\section*{The magnetic force theorem and the LKAG exchange formula}

Electrons occupy orthonormal orbitals on the sites $i$ of a finite lattice, and the bulk is the limit of large size. The electronic temperature is zero, the Fermi energy $E_F$ is fixed and coincides with no level, and there is no spin--orbit coupling. The one-electron Hamiltonian is
\begin{equation}\label{eq:H}
H=H_0-\frac12\sum_i\Delta_i\,\mathbf e_i\cdot\boldsymbol\sigma .
\end{equation}
Here $H_0$ is real, symmetric and spin independent, the splitting $\Delta_i$ is a real symmetric matrix on the orbitals of site $i$, and $\boldsymbol\sigma$ holds the Pauli matrices. The unit vector $\mathbf e_i$ gives the direction of the exchange field.

In the reference state all $\mathbf e_i$ point along $z$, so $H^{\uparrow,\downarrow}=H_0\mp\frac12\sum_i\Delta_i$. The retarded Green functions are $G^\sigma(E)=(E+\mathrm i0-H^\sigma)^{-1}$, with site blocks $G^\sigma_{ij}$. The trace $\mathrm{Tr}$ runs over sites, orbitals and spin, and $\mathrm{tr}$ over the orbitals of one site.

We seek the couplings $J_{ij}=J_{ji}$ of the spin energy
\begin{equation}\label{eq:spin}
E_{\rm spin}=-\sum_{i\ne j}J_{ij}\,\mathbf e_i\cdot\mathbf e_j ,
\end{equation}
in which each pair is counted twice and a positive coupling favours parallel directions. For tilts $\mathbf e_i=(\sin\theta_i,0,\cos\theta_i)$ the scalar product is $\cos(\theta_i-\theta_j)$. To second order, therefore,
\begin{equation}\label{eq:target}
\delta E_{\rm spin}=\sum_iJ_i\theta_i^2-\sum_{i\ne j}J_{ij}\theta_i\theta_j ,
\qquad J_i=\sum_{j\ne i}J_{ij}.
\end{equation}

\subsection*{Problem 1. The force theorem}

Let $\lambda$ collect the amplitudes that adjust self-consistently: the splittings and the on-site potentials. At given directions, the grand potential is the stationary value with respect to $\lambda$ of
\begin{equation}
F(\lambda,\theta)=\Omega(\lambda,\theta)+D(\lambda),\qquad
\Omega=\sum_{\varepsilon_n<E_F}(\varepsilon_n-E_F).
\end{equation}
The $\varepsilon_n$ are the eigenvalues of $H$, and the double-counting term $D$ is taken to be independent of the directions. Assume that $F$ is smooth and that its Hessian $A$ in $\lambda$ is nonsingular at the reference solution $\lambda_0$. Find the change of the self-consistent $F$ to second order in the tilts.

\paragraph{Solution.}
A spin rotation by $\pi$ about $z$ reverses all $\theta_i$ and preserves the spectrum. Hence $F$ is even in the tilts at every $\lambda$. The gradient $b=\partial F/\partial\lambda$ at $\lambda_0$ is then also even, and it vanishes at $\theta=0$, so $b=O(\theta^2)$.

\emph{Pause and predict: at what order in $\theta$ does the readjustment of $\lambda$ change $F$?}

The readjustment adds $b\cdot\delta\lambda+\frac12\delta\lambda\cdot A\,\delta\lambda$ at leading order. This is stationary at $\delta\lambda=-A^{-1}b$, where it equals $-\frac12b\cdot A^{-1}b=O(\theta^4)$. At frozen $\lambda$ the term $D$ cancels from the difference, leaving
\begin{equation}\label{eq:force}
\delta F=\Omega(\lambda_0,\theta)-\Omega(\lambda_0,0)+O(\theta^4).
\end{equation}
This is the magnetic force theorem: to second order, the energy cost follows from the eigenvalues in rigidly rotated exchange fields.

\subsection*{Problem 2. From eigenvalues to Green functions}

Express the change of $\Omega$ under a perturbation $V$ through the unperturbed Green function $G$, up to second order in $V$.

\paragraph{Solution.}
Let $N(E)$ count the levels below $E$. Integration by parts gives $\Omega=-\int_{-\infty}^{E_F}N(E)\,dE$.

\emph{Pause and predict: which function of $E+\mathrm i0-\varepsilon_n$ has an imaginary part that jumps as $E$ crosses the level?}

The logarithm does: its imaginary part is $\pi$ below the level and zero above it. Thus $N$ equals a constant minus $\pi^{-1}\,\mathrm{Im}\,\mathrm{Tr}\ln(E+\mathrm i0-H)$. The factorisation $E+\mathrm i0-H-V=G^{-1}(1-GV)$ gives Lloyd's formula, $\delta N=-\pi^{-1}\,\mathrm{Im}\,\mathrm{Tr}\ln(1-GV)$, on the branch continuous with $V=0$. Integrating and expanding the logarithm,
\begin{equation}\label{eq:lloyd}
\delta\Omega=-\frac1\pi\,\mathrm{Im}\int_{-\infty}^{E_F}
\Big[\mathrm{Tr}(GV)+\frac12\mathrm{Tr}(GVGV)\Big]dE+O(V^3).
\end{equation}

\subsection*{Problem 3. The exchange formula}

Insert the rotation of the fields into Eq.~\eqref{eq:lloyd} and identify $J_{ij}$.

\paragraph{Solution.}
Equation~\eqref{eq:H} gives
\begin{equation}
V=-\frac12\sum_i\Delta_i\Big(\theta_i\sigma_x-\frac12\theta_i^2\sigma_z\Big)+O(\theta^3).
\end{equation}

\emph{Pause and predict: which part of $V$ couples two different sites at order $\theta^2$?}

It is the spin-flip part, taken twice. Since $G$ is diagonal in spin, $\sigma_x$ drops out of $\mathrm{Tr}(GV)$, and the $\sigma_z$ part contributes the single-site terms
\begin{equation}\label{eq:first}
\frac14\sum_i\theta_i^2\,\mathrm{tr}\big[\Delta_i(n_i^\uparrow-n_i^\downarrow)\big],\qquad
n_i^\sigma=-\frac1\pi\,\mathrm{Im}\int_{-\infty}^{E_F}G_{ii}^\sigma\,dE .
\end{equation}
The two spin flips give, at order $\theta^2$,
\begin{equation}
\mathrm{Tr}(GVGV)=\frac14\sum_{i,j}\theta_i\theta_j\,
\mathrm{tr}\big[\Delta_iG^\uparrow_{ij}\Delta_jG^\downarrow_{ji}
+\Delta_iG^\downarrow_{ij}\Delta_jG^\uparrow_{ji}\big].
\end{equation}
A real symmetric $H^\sigma$ has $(G^\sigma_{ij})^T=G^\sigma_{ji}$, so transposition shows that the two traces are equal. The contribution to $\delta\Omega$ is therefore $-\sum_{i\ne j}J_{ij}\theta_i\theta_j-\sum_iK_i\theta_i^2$, with
\begin{equation}\label{eq:lkag}
\boxed{J_{ij}=\frac1{4\pi}\,\mathrm{Im}\int_{-\infty}^{E_F}
\mathrm{tr}\big[\Delta_iG^\uparrow_{ij}\Delta_jG^\downarrow_{ji}\big]\,dE}
\end{equation}
and with $K_i$ defined as the same expression at $j=i$. The mixed terms match those of Eq.~\eqref{eq:target}. Equation~\eqref{eq:lkag} is the Liechtenstein--Katsnelson--Antropov--Gubanov (LKAG) formula, derived here for infinitesimal rotations of the fields about the parallel state.

\subsection*{Problem 4. A sum rule}

Show that the coefficient of $\theta_i^2$ also matches Eq.~\eqref{eq:target}.

\paragraph{Solution.}
Problem 3 gives this coefficient as $\frac14\mathrm{tr}[\Delta_i(n_i^\uparrow-n_i^\downarrow)]-K_i$.

\emph{Pause and predict: which identity turns a sum over all sites $j$ into quantities of site $i$ alone?}

The resolvent identity $G^\uparrow-G^\downarrow=G^\uparrow(H^\uparrow-H^\downarrow)G^\downarrow$ does so, because its diagonal block reads
\begin{equation}
G^\uparrow_{ii}-G^\downarrow_{ii}=-\sum_jG^\uparrow_{ij}\Delta_jG^\downarrow_{ji}.
\end{equation}
Multiply by $\Delta_i$, take the trace and apply $(4\pi)^{-1}\mathrm{Im}\int_{-\infty}^{E_F}dE$. The right side becomes $-(K_i+J_i)$, and Eq.~\eqref{eq:first} converts the left side into occupations:
\begin{equation}\label{eq:sum}
J_i=\frac14\,\mathrm{tr}\big[\Delta_i(n_i^\uparrow-n_i^\downarrow)\big]-K_i .
\end{equation}
The two quadratic forms thus agree term by term. A common tilt of all sites costs no energy, and the total coupling $J_i$ can be computed from on-site Green functions.

\subsection*{Problem 5. A check on two sites}

Write Eq.~\eqref{eq:lkag} as a sum over levels. Apply it to two sites with one orbital each, hopping $-t<0$, equal splittings $\Delta>0$ and one electron. Compare with direct diagonalisation.

\paragraph{Solution.}
Let $a$ label the up-spin eigenstates and $b$ the down-spin eigenstates, with occupations $f_a,f_b$ equal to 0 or 1. Partial fractions and $\mathrm{Im}\,(E+\mathrm i0-\varepsilon)^{-1}=-\pi\delta(E-\varepsilon)$ give
\begin{equation}\label{eq:levels}
J_{ij}=\frac14\sum_{a,b}\frac{f_a-f_b}{\varepsilon_b-\varepsilon_a}\,
\langle b|\Delta_i|a\rangle\langle a|\Delta_j|b\rangle ,
\end{equation}
where pairs with equal occupations contribute zero. For two sites, the occupied state is the up-spin bonding state at $-t-\Delta/2$.

\emph{Pause and predict: the down-spin bonding and antibonding states contribute with opposite signs. Which wins?}

They lie $\Delta$ and $\Delta+2t$ above the occupied state, and their products of matrix elements are $+\Delta^2/4$ and $-\Delta^2/4$. The nearer, bonding state wins:
\begin{equation}\label{eq:dimer}
J_{12}=\frac{\Delta^2}{16}\Big(\frac1\Delta-\frac1{\Delta+2t}\Big)
=\frac{t\Delta}{8(\Delta+2t)}>0 .
\end{equation}
For the direct calculation, set $\theta_1=-\theta_2=\theta/2$ and let Pauli matrices $\tau$ act on the site index. Then
\begin{equation}
H=-t\tau_x-\frac\Delta2\Big(\sigma_z\cos\frac\theta2+\tau_z\sigma_x\sin\frac\theta2\Big),\qquad
H^2=t^2+\frac{\Delta^2}4+t\Delta\,\tau_x\sigma_z\cos\frac\theta2 .
\end{equation}
Since $\tau_x\sigma_z$ has eigenvalues $\pm1$, the occupied level becomes
\begin{equation}
-\sqrt{t^2+\frac{\Delta^2}4+t\Delta\cos\frac\theta2}
=-t-\frac\Delta2+\frac{t\Delta}{8(\Delta+2t)}\,\theta^2+O(\theta^4).
\end{equation}
Equation~\eqref{eq:target} predicts the cost $J_{12}\theta^2$, in agreement with Eq.~\eqref{eq:dimer} in sign and factor.

\subsection*{Problem 6. The mean-field Curie temperature}

Add the premises that Eq.~\eqref{eq:spin} holds at finite angles with unchanged couplings and that the $\mathbf e_i$ are classical unit vectors. For equivalent sites with $J_0=\sum_{j\ne0}J_{0j}>0$ and uniform order, find the mean-field transition temperature.

\paragraph{Solution.}
Replace the neighbours of site 0 by their average $M\hat{\mathbf z}$.

\emph{Pause and predict: is the resulting energy of site 0 equal to $-J_0M\cos\theta_0$ or to twice that?}

Site 0 appears as both the first and the second index in Eq.~\eqref{eq:spin}, so the energy is $-2J_0M\cos\theta_0$. The Boltzmann average over the sphere gives
\begin{equation}
M=\frac{\int_{-1}^1u\,e^{xu}\,du}{\int_{-1}^1e^{xu}\,du}=\coth x-\frac1x,\qquad
x=\frac{2J_0M}{k_BT}.
\end{equation}
This Langevin function starts as $x/3$ and is concave for $x>0$. A solution with $M>0$ therefore exists when $2J_0/(3k_BT)>1$, that is, below
\begin{equation}\label{eq:tc}
k_BT_C^{\rm MF}=\frac23J_0=\frac23\sum_{j\ne0}J_{0j}.
\end{equation}

\subsection*{Problem 7. Application to fcc nickel}

Compiled values for fcc Ni are a spin moment of 0.57~$\mu_B$ per atom (Ekholm 2018) and a Curie temperature of 627.5~K (Pajda 2001). Model the metal by an assumed set of $\nu=5$ equivalent, unmixed orbitals per site. Each has an assumed rectangular local density of states $1/W$, of assumed width $W=4$~eV. Take scalar splittings as the adjustable amplitudes, with $D=\sum_i\Delta_i^2/(4I)$ and an assumed Stoner parameter $I=1.0$~eV. Let the up-spin band be full, and choose $E_F$ so that the down-spin holes, at one $\mu_B$ each, supply the compiled moment.

Under the premises of Problems 1 and 6, find $J_0$ and $T_C^{\rm MF}$. Then find the coupling that Eq.~\eqref{eq:tc} requires for the compiled Curie temperature.

\paragraph{Solution.}
Let $m=\mathrm{tr}(n_0^\uparrow-n_0^\downarrow)$ be the moment in units of $\mu_B$. The Hellmann--Feynman theorem gives $\partial\Omega/\partial\Delta_i=-m/2$, so stationarity of $F$ requires $\Delta=Im=0.570$~eV. The number of holes per orbital is $h=m/\nu=0.114$, and $E_F$ lies $hW=0.456$~eV below the top of the down-spin band. The top of the up-spin band lies $\Delta$ below that same edge. Since $\Delta>hW$, the up-spin band is indeed full.

\emph{Pause and predict: are the individual $J_{0j}$ needed to obtain $J_0$?}

They are not, because Eq.~\eqref{eq:sum} gives $J_0=m\Delta/4-K_0$, and $K_0$ follows from the local density of states. In Eq.~\eqref{eq:levels} at $i=j=0$, the contributing pairs consist of an empty down-spin state and a filled up-spin state. Let them lie $pW$ and $qW$ below the tops of their respective bands, and put $d=\Delta/W=0.1425$. Their separation is $W(d-p+q)$, so
\begin{equation}
K_0=\frac{\nu\Delta^2}{4W}\,\Phi,\qquad
\Phi=\int_0^h dp\int_0^1\frac{dq}{d-p+q}
=\int_0^h\ln\frac{1+d-p}{d-p}\,dp .
\end{equation}
With $\varphi(s)=s\ln s$, the last integral is
\begin{equation}
\Phi=\varphi(1+d)-\varphi(1+d-h)-\varphi(d)+\varphi(d-h)=0.300.
\end{equation}
The two terms of the sum rule are $m\Delta/4=81.2$~meV and $K_0=30.4$~meV. Hence
\begin{equation}
J_0=\frac{m\Delta}4\Big(1-\frac dh\,\Phi\Big)=50.8\ \mathrm{meV},\qquad
T_C^{\rm MF}=393\ \mathrm K .
\end{equation}
This temperature is 0.63 times the compiled value. Repeating the calculation with an assumed $I=1.2$~eV at the same moment and bandwidth raises it to 454~K. Both temperatures rest on the assumed parameters and belong to the model.

Conversely, the compiled Curie temperature of nickel in Eq.~\eqref{eq:tc} requires $J_0=\frac32k_BT_C=81.1$~meV. If this sum is assigned to the 12 nearest neighbours of the fcc lattice, the mean-field coupling per neighbour is $J_{\rm nn}=k_BT_C/8=6.76$~meV, with each pair counted twice as in Eq.~\eqref{eq:spin}.

The Stoner parameter $I$ is varied in the figure, which shows $J_0$ and the two terms of the sum rule at fixed $m=0.57$, $\nu=5$ and $W=4$~eV, in the range $I>W/\nu=0.80$~eV where the up-spin band is full. The term $m\Delta/4$ grows linearly with $I$, but the on-site term $K_0$ cancels an increasing share of it. The model's $J_0$ therefore rises more slowly and reaches the required 81.1~meV only at nearly twice the assumed $I=1.0$~eV.

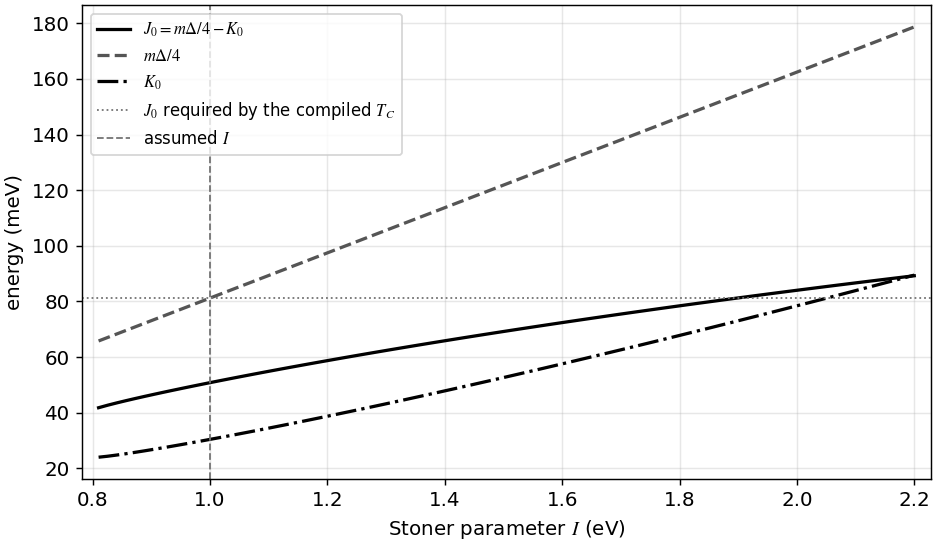

